A fast proton passes a free hydrogen atom. At each momentum transfer $q$, the curves add the generalized oscillator strengths $f_n(q)$ of all excitations whose energy $\omega_n$ a proton of speed $v$ can supply (first Born approximation, atomic units). The complete sum is 1.

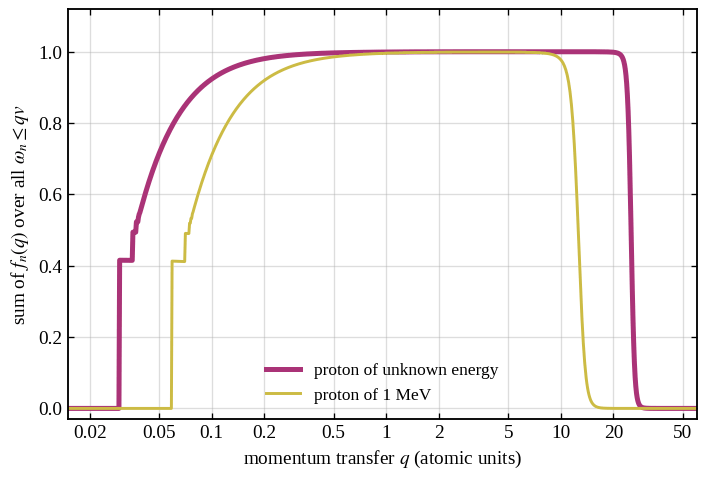

**Examiner:** How energetic is the magenta proton?

**Student:** Both curves begin with a step of equal height, the excitation to $n=2$. Magenta's comes at half the $q$, so that proton has half the speed.

**Examiner:** Test that at the right-hand edge, where the electron recoils almost freely.

**Student:** It takes energy $q^2/2$, and $q^2/2\le qv$ puts the fall near $q=2v$. Half the speed would place magenta's fall left of yellow's. It lies to the right, by the same factor that separates the steps. So the speed is doubled. The first step sits at $q=\omega_n/v$: a faster proton needs less momentum transfer for the same excitation. Energy goes as $v^2$, hence 4 MeV.

**Examiner:** Stopping is $4\pi/v^2$ times the area over $\ln q$. Which proton loses more?

**Student:** Yellow's area is roughly a unit-high block from 0.08 to 13, about 5. Magenta gains $\ln 2$ at each end, about 1.4 altogether. But $1/v^2$ drops to a quarter, so magenta loses only about a third as much.